# TM contrast of two-beam interference in resist

## Statement

Two coherent plane waves of equal amplitude travel in a resist of real refractive index $n$, at angles $+\theta$ and $-\theta$ to the surface normal, with $0<\theta<\pi/2$. Their time-averaged electric energy density forms fringes

$$
w(x)=\bar w\,\bigl[1+C\cos(2qx)\bigr],\qquad q=\frac{2\pi n}{\lambda}\sin\theta ,
$$

where $\lambda$ is the vacuum wavelength and $\bar w$ is the mean over one period. The signed contrast is

$$
C_{\rm TE}=1,\qquad C_{\rm TM}=\cos 2\theta .
$$

For beams from opposite points of the pupil edge, with numerical aperture $\mathrm{NA}$,

$$
C_{\rm TM}=1-2\left(\frac{\mathrm{NA}}{n}\right)^2.
$$

The TM contrast vanishes at $\theta=\pi/4$, that is, at $\mathrm{NA}=n/\sqrt2$. Beyond this point it is negative: the TM maxima lie where the TE minima lie.

## Premises and conventions

1. The resist is homogeneous, isotropic, non-magnetic and lossless. The two waves are the whole field in it, so there is no wave reflected from the substrate.
2. The axis $z$ points along the surface normal into the resist, and $x$ lies in the common plane of incidence. The physical field is $\mathrm{Re}\,[\mathbf E\,e^{-i\omega t}]$.
3. TE means an electric field along $y$. TM means an electric field in the $xz$ plane.
4. The TM unit vectors of both beams are chosen with a positive $x$ component. With this choice, the two beams have the same complex amplitude $A$ at $x=0$, for TE and for TM alike.
5. The electric energy density is the time average of $\tfrac12\mathbf E\cdot\mathbf D$.
6. All interfaces above the resist are planes normal to $z$.

A relative phase $\varphi$ between the beams, common to both polarisations, replaces $2qx$ by $2qx+\varphi$. This shifts both fringe patterns by the same distance. Placing the origin where the phases agree, as in premise 4, therefore loses no generality.

The signed contrast compares the energy density at $x=0$ with that half a period away. The fringe period is $P=\pi/q$, and

$$
C=\frac{w(0)-w(P/2)}{w(0)+w(P/2)} .
$$

The unsigned visibility, formed from the maximum and minimum of $w$, is $|C|$.

## Proof

### Step 1: Energy density from the complex field

Write one Cartesian component of the complex field as $a+ib$ with real $a$ and $b$. The physical component is then $a\cos\omega t+b\sin\omega t$. The averages of $\cos^2\omega t$ and $\sin^2\omega t$ over a period are $\tfrac12$, and that of their cross product is zero. The mean square is therefore $(a^2+b^2)/2$. Summing over components and using $\mathbf D=\varepsilon_0n^2\mathbf E$ gives

$$
w=\frac{\varepsilon_0n^2}{4}\,|\mathbf E|^2 .
$$

The prefactor is constant in the resist, so it cancels from $C$.

### Step 2: The two waves

The wavevectors are

$$
\mathbf k_\pm=\frac{2\pi n}{\lambda}(\pm\sin\theta,\;0,\;\cos\theta).
$$

Their $x$ components are $\pm q$, and they share the same $z$ component $k_z$. In a homogeneous isotropic medium, $\nabla\cdot\mathbf E=0$ requires $\mathbf k_\pm\cdot\mathbf E_\pm=0$. The TE unit vector is $\hat{\mathbf y}$ for both beams. The TM unit vectors are

$$
\mathbf e_\pm=(\cos\theta,\;0,\;\mp\sin\theta).
$$

They have unit length, and they satisfy transversality because

$$
(\pm\sin\theta)\cos\theta+\cos\theta\,(\mp\sin\theta)=0 .
$$

### Step 3: TE fringes

The fields add along one direction:

$$
E_y=A\,e^{ik_zz}\left(e^{iqx}+e^{-iqx}\right)=2\cos(qx)\,A\,e^{ik_zz} .
$$

Hence

$$
|\mathbf E|^2=4|A|^2\cos^2qx=2|A|^2\,[1+\cos 2qx].
$$

Comparison with the definition of the fringes gives $C_{\rm TE}=1$.

### Step 4: TM fringes

The $x$ components of $\mathbf e_\pm$ are equal, while the $z$ components are opposite. Therefore

$$
E_x=A\cos\theta\,e^{ik_zz}\left(e^{iqx}+e^{-iqx}\right)=2\cos(qx)\,A\cos\theta\,e^{ik_zz},
$$

$$
E_z=-A\sin\theta\,e^{ik_zz}\left(e^{iqx}-e^{-iqx}\right)=-2i\sin(qx)\,A\sin\theta\,e^{ik_zz} .
$$

The transverse component $E_x$ has its maxima at the TE maxima. The longitudinal component $E_z$ has its maxima half a period away. Adding the squared moduli gives

$$
|\mathbf E|^2=4|A|^2\left[\cos^2\theta\cos^2qx+\sin^2\theta\sin^2qx\right].
$$

Now insert $\cos^2qx=\tfrac12(1+\cos2qx)$ and $\sin^2qx=\tfrac12(1-\cos2qx)$:

$$
|\mathbf E|^2=2|A|^2\left[1+(\cos^2\theta-\sin^2\theta)\cos2qx\right]
=2|A|^2\left[1+\cos2\theta\,\cos2qx\right].
$$

Thus $C_{\rm TM}=\cos2\theta$. This is also the scalar product $\mathbf e_+\cdot\mathbf e_-$: the fields interfere in proportion to their projection on each other.

The result does not depend on the sign chosen for a unit vector. Reversing $\mathbf e_-$ while keeping the same physical field also reverses the amplitude of that beam. The two sign changes cancel in the interference term.

### Step 5: Null and reversal

The derivative of $\cos2\theta$ is $-2\sin2\theta$, which is negative for $0<\theta<\pi/2$. The TM contrast therefore falls steadily from 1 towards $-1$ and crosses zero once, at $\theta=\pi/4$. There $\cos^2\theta=\sin^2\theta$, so the fringes of $E_x$ and $E_z$ have equal strength and add to a uniform energy density.

For $\theta>\pi/4$ the longitudinal fringes are the stronger ones. The coefficient of $\cos2qx$ is then negative, and the maxima of $w$ move from $x=0$ to $x=P/2$.

### Step 6: From angle to numerical aperture

Let the immersion fluid have index $n_{\rm f}$. A beam at the pupil edge has angle $\theta_{\rm f}$ there, with $\mathrm{NA}=n_{\rm f}\sin\theta_{\rm f}$. The tangential wavevector is conserved at each plane interface, which is Snell's law:

$$
n_{\rm f}\sin\theta_{\rm f}=n\sin\theta=\mathrm{NA}.
$$

Substituting $\sin\theta=\mathrm{NA}/n$ in $\cos2\theta=1-2\sin^2\theta$ gives

$$
C_{\rm TM}=1-2\left(\frac{\mathrm{NA}}{n}\right)^2,
$$

which vanishes at $\mathrm{NA}=n/\sqrt2$. The same substitution in $q$ gives the period

$$
P=\frac{\pi}{q}=\frac{1}{2}\,\frac{\lambda}{\mathrm{NA}} .
$$

The period is independent of the resist index, whereas the TM contrast depends on it. Since a propagating beam in the fluid has $\mathrm{NA}<n_{\rm f}$, such beams reach the null if $n/\sqrt2<n_{\rm f}$. This completes the proof.

## Corollaries

**Mixed polarisation.** Let both beams have TE amplitude $A\cos\psi$ and TM amplitude $A\sin\psi\,e^{i\delta}$, with the same $\psi$ and $\delta$. The TE field is along $y$ and the TM field is perpendicular to $y$, so their squared moduli add without a cross term. Weighting the two contrasts by $\cos^2\psi$ and $\sin^2\psi$ gives

$$
C=\cos^2\psi+\sin^2\psi\cos2\theta=1-2\sin^2\psi\,\sin^2\theta .
$$

An incoherent mixture with equal mean TE and TM energy densities in the resist has the average of the two contrasts:

$$
C_{\rm mix}=\frac{1+\cos2\theta}{2}=\cos^2\theta=1-\frac{\mathrm{NA}^2}{n^2}.
$$

This is positive for every $\theta<\pi/2$, so the equal mixture has no reversal.

**Magnetic energy.** For each plane wave, $\mathbf H=\dfrac{n}{\mu_0c}\,\hat{\mathbf k}\times\mathbf E$. In the TM case,

$$
\hat{\mathbf k}_\pm\times\mathbf e_\pm=(\cos^2\theta+\sin^2\theta)\,\hat{\mathbf y}=\hat{\mathbf y}.
$$

The magnetic fields are parallel, and the magnetic energy density has contrast 1. Its mean equals the electric mean, because $\mu_0\,[n/(\mu_0c)]^2=\varepsilon_0n^2$. The sum of the electric and magnetic densities therefore has contrast $(1+\cos2\theta)/2=\cos^2\theta$. The contrast $\cos2\theta$ belongs to the electric part.

## Numerical illustration: ArF water immersion

Take $\mathrm{NA}=$ 1.35 and a resist index $n=$ 1.70. The vacuum wavelength is assumed to be 193 nm and the water index is assumed to be 1.44. Both beams come from the pupil edge and have equal amplitudes in the resist.

**Angles.** The numerical aperture is below the assumed water index, so the beams propagate in the water. Their angle there is $\arcsin(\mathrm{NA}/n_{\rm f})=$ 69.6°. In the resist it is $\theta=\arcsin(\mathrm{NA}/n)=$ 52.6°, which is beyond $\pi/4$.

**Position of the null.** The TM contrast vanishes at $n/\sqrt2=$ 1.202. This lies above 1, so propagating beams in a gap of index 1 do not reach it. It lies below the chosen numerical aperture, so the TM image is reversed.

The signed contrast $C$ is plotted against the numerical aperture, up to the assumed water index, for a fixed resist index $n=$ 1.70. The TM curve falls through zero at $\mathrm{NA}=n/\sqrt2$ and is negative at the chosen aperture, while the TE contrast stays at 1 and that of the equal incoherent mixture falls but remains positive.

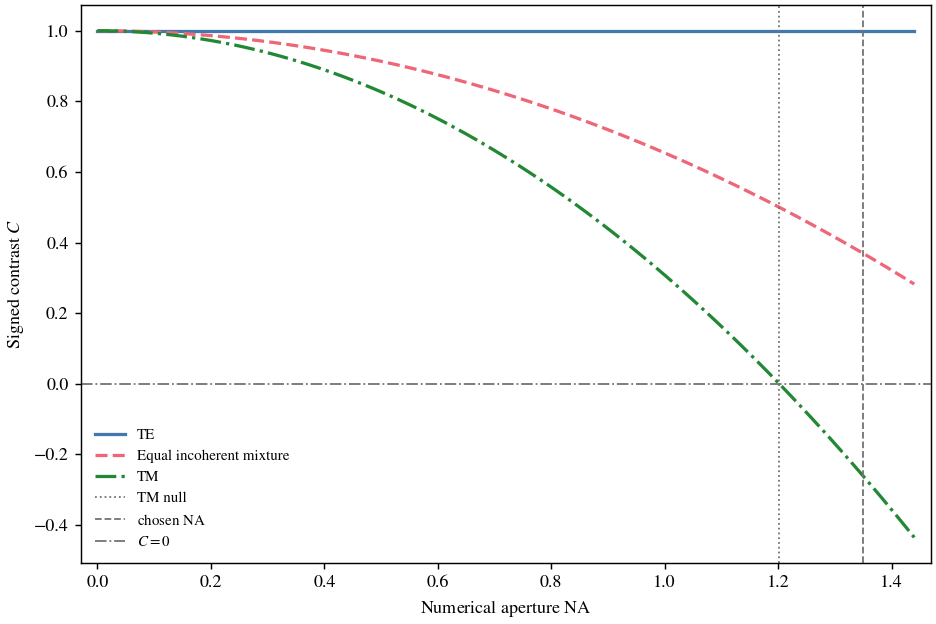

**Fringes.** The period is $P=$ 71.5 nm. The contrasts and the energy densities relative to their mean are:

| Polarisation | $C$ | $w(0)/\bar w$ | $w(P/2)/\bar w$ |
|---|---:|---:|---:|
| TE | 1.0 | 2.0 | 0 |
| TM | −0.261 | 0.739 | 1.26 |
| Equal incoherent mixture | 0.369 | 1.37 | 0.631 |

The TM fringes have visibility 0.261, and their maxima coincide with the dark TE lines. In the equal mixture they subtract from the TE modulation and leave a contrast of 0.369.